\section*{Sudden and adiabatic limits for a linearly coupled mode}

\paragraph{Model and conventions.}
A tunnelling coordinate $x$ and a harmonic mode $y$, both mass-weighted, have the Hamiltonian
\begin{equation}\label{eq:H}
H=\frac{p_x^2+p_y^2}{2}+V(x,y),\qquad
V=V_0(x)+\frac{w^2}{2}\Big(y-\frac{Cx}{w^2}\Big)^2 ,
\end{equation}
with $C>0$. The potential $V_0$ is smooth and even, with two minima $V_0(\pm x_0)=0$ of curvature $\omega_0^2$. The splitting $\Delta$ is the gap between the two lowest levels of $H$. Define
\begin{equation}
a=\frac{C}{w^2},\quad M=1+a^2,\quad \kappa=\frac{C^2}{w^2},\quad
\Phi=\frac{C^2x_0^2}{\hbar w^3},\quad
S_0=\int_{-x_0}^{x_0}\!\sqrt{2V_0}\,dx .
\end{equation}
The wells are deep, $S_0\gg\hbar$, and the shape of $V_0$ is held fixed, so that $S_0\propto\omega_0x_0^2$.

\paragraph{The two limits hold different couplings fixed.}
Let $\Delta[m,U]$ be the one-dimensional splitting for mass $m$ in a potential $U$, and put $\Delta_0=\Delta[1,V_0]$ and $\Delta_s=\Delta[1,V(x,0)]$. For a fast mode (adiabatic limit),
\begin{equation}\label{eq:fast}
\Delta\to\Delta\big[1+C^2/w^4,\;V_0\big],\qquad w/\omega_0\to\infty\ \mbox{at fixed }a .
\end{equation}
For a slow mode (sudden limit),
\begin{equation}\label{eq:slow}
\Delta\simeq\Delta_s\exp\Big(-\frac{C^2x_0^2}{\hbar w^3}\Big),\qquad
\Delta_s\ll\hbar w\ll\hbar\omega_0\ \mbox{at fixed }\Phi .
\end{equation}

\paragraph{They also use different potentials.}
$V_0$ is the potential along the valley floor $y=ax$. The straight cut is $V(x,0)=V_0+\kappa x^2/2$. To first order in $\kappa$ its minima lie at $\pm x_0(1-\kappa/\omega_0^2)$, where
\begin{equation}\label{eq:kappa}
\frac{\kappa}{\omega_0^2}=\Phi\,\frac{w}{\omega_0}\,\frac{\hbar}{\omega_0x_0^2}.
\end{equation}
The premises of \eqref{eq:slow} therefore include $C^2/w^2\ll\omega_0^2$.

\subsection*{First derivation: projecting the Hamiltonian}

\paragraph{Fast mode: where the mass comes from.}
Introduce a coordinate $X=(x+ay)/M$ along the valley and a coordinate $q=y-ax$ across it. Then $x=X-aq/M$ and $y=aX+q/M$. The cross terms in the kinetic energy cancel, $\dot x^2+\dot y^2=M\dot X^2+\dot q^2/M$, and
\begin{equation}\label{eq:valley}
H=\frac{p_X^2}{2M}+\frac{Mp_q^2}{2}+\frac{w^2q^2}{2}+V_0\Big(X-\frac{aq}{M}\Big).
\end{equation}
The factor $M$ appears because the valley floor is $\sqrt M$ times as long as its projection on the $x$ axis.

\paragraph{Why the transverse motion drops out.}
The $q$ oscillator has mass $1/M$ and frequency $\Omega=w\sqrt M$. In its ground state the shift $aq/M$ has the variance
\begin{equation}
\ell^2=\frac{a^2}{M^2}\,\frac{\hbar M}{2\Omega}=\frac{\hbar a^2}{2wM^{3/2}} .
\end{equation}
Averaging over this state replaces $V_0$ by $V_0+\ell^2V_0''/2+\cdots$. The matrix element to the first excited state has magnitude $\ell|V_0'|$ and adds $-\ell^2V_0'^2/(\hbar\Omega)$ in second order. At fixed $a$ these corrections fall as $1/w$ and $1/w^2$. What remains is $p_X^2/(2M)+V_0(X)$, which proves \eqref{eq:fast}. The WKB exponent of its splitting is $\hbar^{-1}\int_{-x_0}^{x_0}\sqrt{2MV_0}\,dX=\sqrt M\,S_0/\hbar$.

\paragraph{Slow mode: solve the $x$ motion first.}
Expanding the square in \eqref{eq:H} gives
\begin{equation}
H=h_s+\frac{p_y^2+w^2y^2}{2}-Cxy,\qquad h_s=\frac{p_x^2}{2}+V(x,0).
\end{equation}
The lowest states of $h_s$ are an even state $|e\rangle$ and an odd state $|o\rangle$, split by $\Delta_s$. The next states lie higher by an energy of order $\hbar\omega_0$. The coupling can be written
\begin{equation}
Cxy=\hbar w\sqrt\Phi\;\frac{x}{x_0}\;\frac{y}{\sqrt{\hbar/w}} ,
\end{equation}
so at fixed $\Phi$ it is of order $\hbar w$. For $w\ll\omega_0$ we may project on the doublet.

\paragraph{The two-state Hamiltonian.}
Take $|R\rangle,|L\rangle=(|e\rangle\pm|o\rangle)/\sqrt2$ as the eigenstates of the Pauli matrix $\sigma_z$, with phases such that $\xi=\langle e|x|o\rangle>0$. Parity makes $\langle e|x|e\rangle$ and $\langle o|x|o\rangle$ vanish, so $x$ projects to $\xi\sigma_z$. Up to a constant,
\begin{equation}\label{eq:two}
H=-\frac{\Delta_s}{2}\sigma_x+\frac{p_y^2}{2}+\frac{w^2}{2}(y-b\sigma_z)^2,\qquad b=\frac{C\xi}{w^2}.
\end{equation}

\paragraph{The overlap enters to the first power.}
Without its first term, \eqref{eq:two} has two degenerate self-trapped ground states, $|R\rangle\chi_+$ and $|L\rangle\chi_-$, where
\begin{equation}
\chi_\pm(y)=\Big(\frac{w}{\pi\hbar}\Big)^{1/4}e^{-w(y\mp b)^2/2\hbar}.
\end{equation}
The other states lie at least $\hbar w$ higher. For $\Delta_s\ll\hbar w$, first-order degenerate perturbation theory applies, with the off-diagonal element $-\frac12\Delta_s\langle\chi_+|\chi_-\rangle$. Since $(y-b)^2+(y+b)^2=2y^2+2b^2$, the overlap is $e^{-wb^2/\hbar}$, and
\begin{equation}\label{eq:xi}
\Delta=\Delta_s\exp\Big(-\frac{C^2\xi^2}{\hbar w^3}\Big)=\Delta_s\,e^{-\Phi\xi^2/x_0^2}.
\end{equation}
As $S_0/\hbar$ grows, $|R\rangle$ and $|L\rangle$ contract onto the minima of $V(x,0)$, which approach $\pm x_0$ by \eqref{eq:kappa}. Hence $\xi/x_0\to1$, and \eqref{eq:slow} follows.

\subsection*{Second derivation: the instanton with the mode integrated out}

\paragraph{Eliminating the mode.}
In imaginary time $\tau$ a path has the weight $e^{-A/\hbar}$, with $A=\int[(\dot x^2+\dot y^2)/2+V]\,d\tau$. Use Fourier components $y_\nu=\int y\,e^{i\nu\tau}d\tau$, and likewise $x_\nu$. The terms containing $y$ contribute $\frac12(\nu^2|y_\nu|^2+w^2|y_\nu-ax_\nu|^2)$ at each frequency. This is stationary at
\begin{equation}\label{eq:ystat}
y_\nu=\frac{aw^2}{\nu^2+w^2}\,x_\nu ,
\end{equation}
where it equals $\frac12\kappa\nu^2|x_\nu|^2/(\nu^2+w^2)$. The Gaussian integral about this point gives a factor independent of $x$. The action left for $x$ is $\int[\dot x^2/2+V_0]\,d\tau+\delta S$, with
\begin{equation}\label{eq:dS}
\delta S=\frac{\kappa}{2}\int\frac{d\nu}{2\pi}\frac{|v_\nu|^2}{\nu^2+w^2}
=\frac{\kappa}{4w}\int\!\!\int d\tau\,d\tau'\,\dot x(\tau)\dot x(\tau')\,e^{-w|\tau-\tau'|}.
\end{equation}
Here $v_\nu$ is the transform of $\dot x$, and we used that $e^{-w|\tau|}/(2w)$ has the transform $1/(\nu^2+w^2)$.

\paragraph{From kinks to a splitting.}
A kink, or instanton, is a passage from one well to the other. If kinks are independent and have weight $K$ per unit time, the amplitudes to stay and to cross in a time $T$ are proportional to $\cosh KT$ and $\sinh KT$. Thus $\Delta=2\hbar K$. The exponent of $K$ is $-S/\hbar$, where $S$ is the least action of one kink. By \eqref{eq:dS}, a sharp kink and its reverse a time $t$ later have $\delta S=2\hbar\Phi(1-e^{-wt})$. Independence thus requires spacings long compared with $1/w$ as well as with the kink duration.

\paragraph{Fast mode: the kernel becomes local.}
At fixed $a$, each Fourier component has $\kappa/(\nu^2+w^2)=a^2/(1+\nu^2/w^2)\to a^2$ as $w\to\infty$. Parseval's theorem gives
\begin{equation}
\delta S\to\frac{a^2}{2}\int\dot x^2\,d\tau .
\end{equation}
The action functional is now that of mass $M$ in $V_0$, for the kink and for the fluctuations about it. This is \eqref{eq:fast}. The kink obeys $M\dot x^2/2=V_0$, so $S=\sqrt M\,S_0$.

\paragraph{Slow mode: the bare kink suffices.}
In the variables $x/x_0$ and $\omega_0\tau$, the uncoupled action is $S_0$ times a fixed functional, while $\delta S$ is $\hbar\Phi$ times a functional that depends on $w/\omega_0$. Let $S_0/\hbar$ grow at fixed $\Phi$ and $w/\omega_0$. By Laplace's method the saddle and its fluctuation determinant are those of the uncoupled problem, and $e^{-\delta S/\hbar}$ is evaluated on the bare kink $\bar x(\tau)$, which solves $\dot x=\sqrt{2V_0}$:
\begin{equation}\label{eq:laplace}
\Delta\simeq\Delta_0\,e^{-\delta S[\bar x]/\hbar}.
\end{equation}

\paragraph{Two terms of the kernel are needed.}
The kink lasts a time of order $1/\omega_0$. For $w\ll\omega_0$, expand $e^{-w|\tau-\tau'|}=1-w|\tau-\tau'|+\cdots$. The first term gives $(\kappa/4w)(2x_0)^2=\hbar\Phi$. In the second, write $|\tau-\tau'|$ as the integral over all times $s$ between $\tau$ and $\tau'$. Integrating the velocities over $\tau<s<\tau'$ gives $[\bar x(s)+x_0][x_0-\bar x(s)]$, and the opposite ordering doubles this. Therefore
\begin{equation}\label{eq:expand}
\delta S[\bar x]=\hbar\Phi+\frac{\kappa}{2}\int(\bar x^2-x_0^2)\,ds+O\Big(\hbar\Phi\frac{w^2}{\omega_0^2}\Big).
\end{equation}
The middle term is the action of the added potential $\kappa x^2/2$, measured from its value in the wells. Its size in units of $\hbar$ is of order $\Phi w/\omega_0$, so the same Laplace argument shows that it turns $\Delta_0$ into $\Delta_s$. The first term supplies $e^{-\Phi}$, and \eqref{eq:slow} follows again.

\paragraph{Why the cut lies at $y=0$.}
For a sharp kink at $\tau=0$, \eqref{eq:ystat} gives $y=ax_0\,\mathrm{sgn}(\tau)\,(1-e^{-w|\tau|})$. The particle crosses when the mode is halfway between its two equilibrium positions.

\paragraph{Suppression is measured against $V_0$.}
The middle term of \eqref{eq:expand} is negative, so $\Delta_s>\Delta_0$, and the two factors in \eqref{eq:slow} act in opposite directions. The frequency form of \eqref{eq:dS} settles the net effect: $\delta S>0$ on every kink. For upper bounds, use $\kappa/(\nu^2+w^2)\le a^2$ on the kink of mass $M$, and $e^{-w|\tau-\tau'|}\le1$ on the monotonic kink $\bar x$. At any $w$,
\begin{equation}
S_0<S\le\min\big(\sqrt M\,S_0,\;S_0+\hbar\Phi\big).
\end{equation}
The coupling raises the tunnelling exponent in both limits and between them.

\paragraph{One curve joins the slow limit to the weakly coupled fast limit.}
For $V_0=\omega_0^2(x^2-x_0^2)^2/(8x_0^2)$ one has $\bar x=x_0\tanh(\omega_0\tau/2)$, $S_0=2\omega_0x_0^2/3$ and $v_\nu=2\pi x_0u/\sinh\pi u$, with $u=\nu/\omega_0$. Put $r=w/\omega_0$. Then $\delta S[\bar x]=\hbar\Phi f(r)$, where
\begin{equation}\label{eq:f}
f(r)=2\pi r\int_0^\infty\frac{u^2\,du}{(u^2+r^2)\sinh^2\pi u}=2r^2\psi'(r)-2r-1 .
\end{equation}
The last step is an integration by parts followed by Binet's formula for the trigamma function $\psi'$. For small $r$, $f=1-2r+O(r^2)$, which is \eqref{eq:expand}. For large $r$, $f\simeq1/(3r)$ and $\delta S\simeq a^2S_0/2$, the term of first order in $a^2$ of $(\sqrt M-1)S_0$. The curve thus reproduces the exponent of the fast limit for $a\ll1$.

The plot below shows $f(r)$, the added action of the bare quartic kink in units of $\hbar\Phi$, together with its slow form $1-2r$ and its fast form $1/(3r)$, cut off at 0 and 1 respectively. At fixed $\Phi$ the added action falls smoothly as the mode becomes faster but stays positive, and neither form is accurate in the crossover around $r=1/2$. The vertical line marks $r=0.124$ for the model of hydrogen in tantalum treated next, which lies on the slow side, with $f=0.794$ against $1-2r=0.751$.

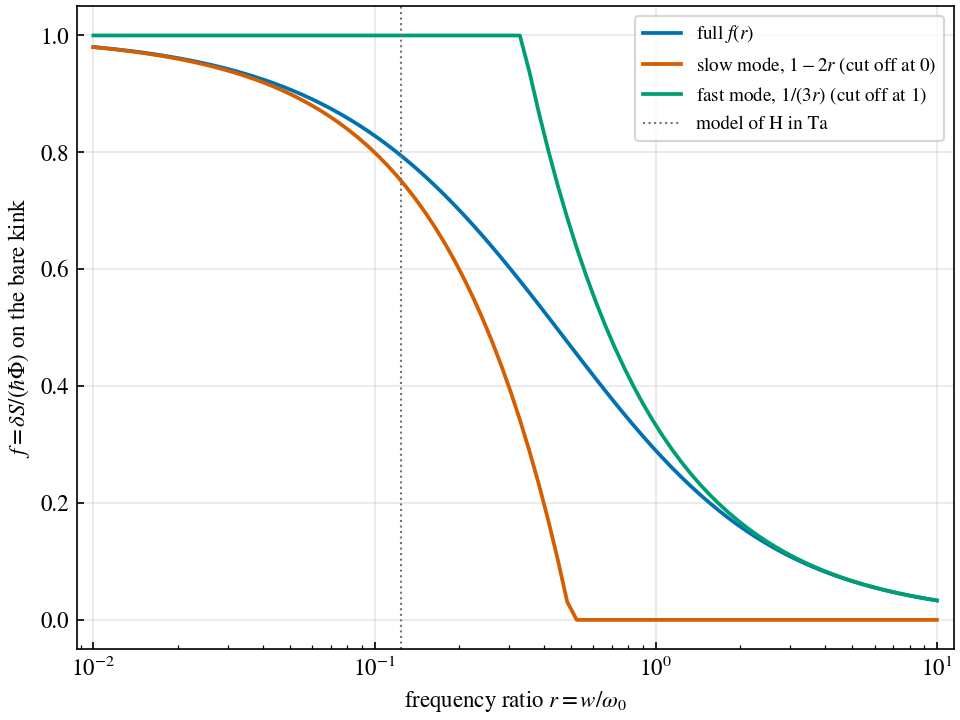

\paragraph{A model of self-trapped hydrogen in tantalum.}
Place a mass of 1.008 amu in this quartic well. Assume minima at $\pm$0.6~\AA, a barrier of 300 meV and a self-trapping energy $V(x_0,0)=\kappa x_0^2/2$ of 20 meV. Assume also $\hbar w=k_B\Theta_D$, with the Debye temperature of Ta, $\Theta_D=240$ K (compiled value, Wikipedia). The results belong to this model.

Here $\hbar\omega_0=166$ meV and $\hbar w=20.7$ meV, so $r=0.124$ and the mode is slow. The other parameters are $S_0/\hbar=9.62$, $\Phi=1.93$, $\kappa/\omega_0^2=0.0167$ and $\hbar w/\Delta_s=161$. Diagonalising on a grid in $x$, with oscillator states for $y$, gives $\xi^2/x_0^2=0.850$ and the following splittings.

\begin{center}
\begin{tabular}{lr}
Splitting & meV\\
\hline
Uncoupled, $\Delta_0$ & 0.0839\\
On the cut, $\Delta_s$ & 0.129\\
Sudden limit \eqref{eq:slow} & 0.0186\\
Two-state form \eqref{eq:xi} & 0.0249\\
Bare kink, \eqref{eq:laplace} with \eqref{eq:f} & 0.0181\\
Two-dimensional $H$ of \eqref{eq:H} & 0.0218\\
\end{tabular}
\end{center}

The two-dimensional splitting is smaller than $\Delta_0$, although $\Delta_s$ is larger.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The wells are symmetric, the mode is harmonic and linearly coupled as in \eqref{eq:H}, and $\Delta$ refers to the ground doublet.

\paragraph{The Hamiltonian route.}
It rests on energy gaps. The fast limit needs a smooth $V_0$ and $w/\omega_0\to\infty$ at fixed $a$, with $a$ of any size. The slow limit needs an isolated doublet, $w\ll\omega_0$ at fixed $\Phi$, and first-order mixing, $\Delta_s\ll\hbar w$. Beyond isolating the doublet, the premise $S_0\gg\hbar$ enters in the WKB exponent and in the replacement of $\xi$ by $x_0$.

\paragraph{The instanton route.}
The elimination \eqref{eq:dS} holds for any $w$ and $C$. Extracting a splitting needs $S_0\gg\hbar$ and independent kinks; for a slow mode at fixed $\Phi$, independence is the condition $\Delta_s\ll\hbar w$. The fast limit takes $w/\omega_0\to\infty$ at fixed $a$. The slow limit keeps $\Phi$ fixed as $S_0/\hbar$ grows, which gives \eqref{eq:laplace}, and then expands the kernel to first order in $w/\omega_0$.